How does butadiene + ethylene respond to a change of face, chain length or orbital energy?

Suprafacial addition of ethylene to butadiene in Cs symmetry is thermally allowed. What happens, and by how much, if I (1) make ethylene antarafacial, (2) replace butadiene by hexatriene, (3) do both, or (4) lower ethylene's orbital energies?

Answer

Take Hückel chains of even lengths m and n, with one electron per atom, Coulomb integral α, resonance integral β < 0 and no overlap. The two forming bonds have integrals λβ and sλβ, with λ > 0. Here s = +1 for supra-supra addition and s = −1 for supra-antara, where one component bonds through opposite faces.

Reasoning

Orbital j of the m-chain has energy α + xⱼβ and end coefficients aⱼ and (−1)ʲ⁺¹aⱼ, where

xⱼ = 2 cos[jπ/(m+1)], aⱼ = √[2/(m+1)] sin[jπ/(m+1)].

The mirror labels therefore run S, A, S, … (symmetric, antisymmetric) upward. In supra-antara addition the Hückel matrix is unchanged by end-for-end reversal combined with a sign change of the antarafacial component's orbitals. This operation replaces the mirror and reverses that component's labels.

The product has one S and one A σ combination, plus inner chains of m−2 and n−2 atoms whose occupied labels repeat those of the reactants without the two HOMOs. The occupied labels thus match, making the reaction allowed, when the HOMOs have opposite labels:

P = s(−1)^((m+n)/2) = −1.

This requires m + n = 4q+2 for supra-supra and m + n = 4q for supra-antara, with q an integer. Butadiene (S, A) plus ethylene (S) matches cyclohexene (S, A, S).

For a ring of p even chains with lengths nᵢ and face signs sᵢ, put P = ∏ sᵢ(−1)^(nᵢ/2). The two Kekulé pairings contribute 1 and −Pλᵖ to the determinant of the block linking odd to even atoms, so the Hückel matrix H obeys

|det[(H − α)/β]| = (1 − Pλᵖ)².

Levels are paired about α, so the HOMO–LUMO gap closes at λ = 1 for P = +1 (forbidden) and stays open for P = −1 (allowed). Each (4q+2)s or (4r)a component, with r an integer, contributes a factor −1 to P. A thermal reaction is therefore allowed when their total number is odd: the Woodward–Hoffmann rule.

For two components, P = −1 also means that each HOMO shares its label with the partner's LUMO. Changes 1 and 2 each flip P, remove this coupling and should reduce the stabilisation. Change 3 restores the coupling. Change 4 keeps the labels, narrowing one frontier gap and widening the other equally. Since 1/gap is convex, the stabilisation should grow.

Calculation

Occupied orbital j couples to ethylene's LUMO with magnitude λ|β|aⱼ[1 + s(−1)ʲ]/√2 across a gap (1 + xⱼ)|β|. Each such pair lowers the energy by 2 × coupling²/gap, and donation from ethylene contributes equally. To second order in λ the stabilisation is

W₂ = 2λ²|β| Σ aⱼ²[1 + s(−1)ʲ]²/(1 + xⱼ), summed over j = 1, …, m/2.

In the original reaction j = 2 survives, giving W₂ = (4/√5)λ²|β|. Change 1 selects j = 1 instead and multiplies W₂ by √5 − 2. Change 2 selects hexatriene's j = 2, and change 3 its j = 1 and 3.

Lowering ethylene's α by δ turns the two frontier gaps Δ = 1.62|β| into Δ − δ and Δ + δ. For δ < Δ this multiplies W₂ by 1/(1 − δ²/Δ²).

Assume the model values λ = 0.2 and δ = 0.5|β|. Diagonalising H gives W, the fall in total electron energy from λ = 0. Energies below are in units of |β|.

Case | W₂ | W | Gap at λ = 1
Original, [4s+2s] | 0.0716 | 0.0710 | 2.00
1, [4s+2a] | 0.0169 | 0.0169 | 0
2, [6s+2s] | 0.0249 | 0.0250 | 0
3, [6s+2a] | 0.0663 | 0.0659 | 1.53
4, [4s+2s], α lowered | 0.0791 | 0.0781 | 1.83

In this model, changes 1 and 2 make the reaction forbidden and cut W to 24% and 35% of its original value. Together they make it allowed again, with 93% of the original W. Change 4 leaves it allowed and raises W by 10%.

The allowed and forbidden cases differ in how the HOMO–LUMO gap responds as the new bonds form, plotted here against λ with δ = 0.5|β| for change 4. Changes 1 and 2 close the gap at λ = 1, whereas in the original reaction and after change 3 or 4 it stays open and is wider there than in the separated reactants.

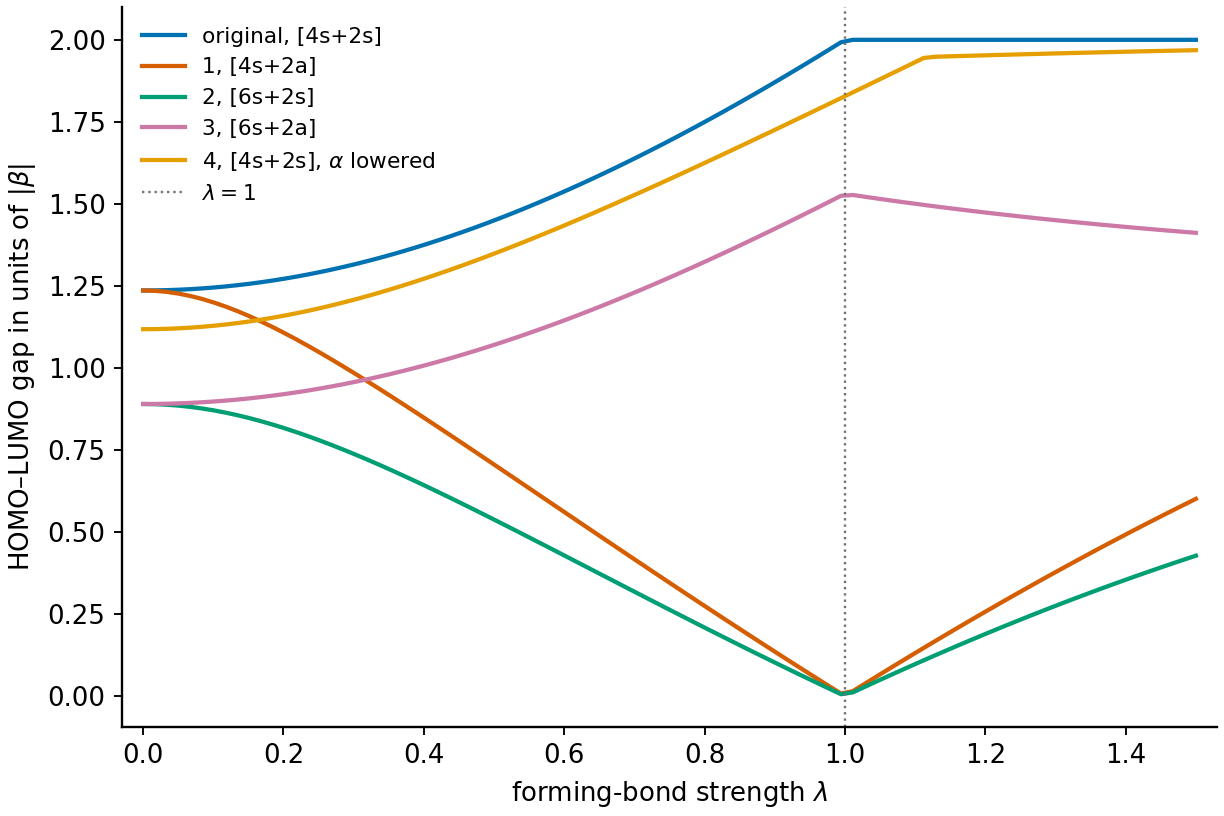

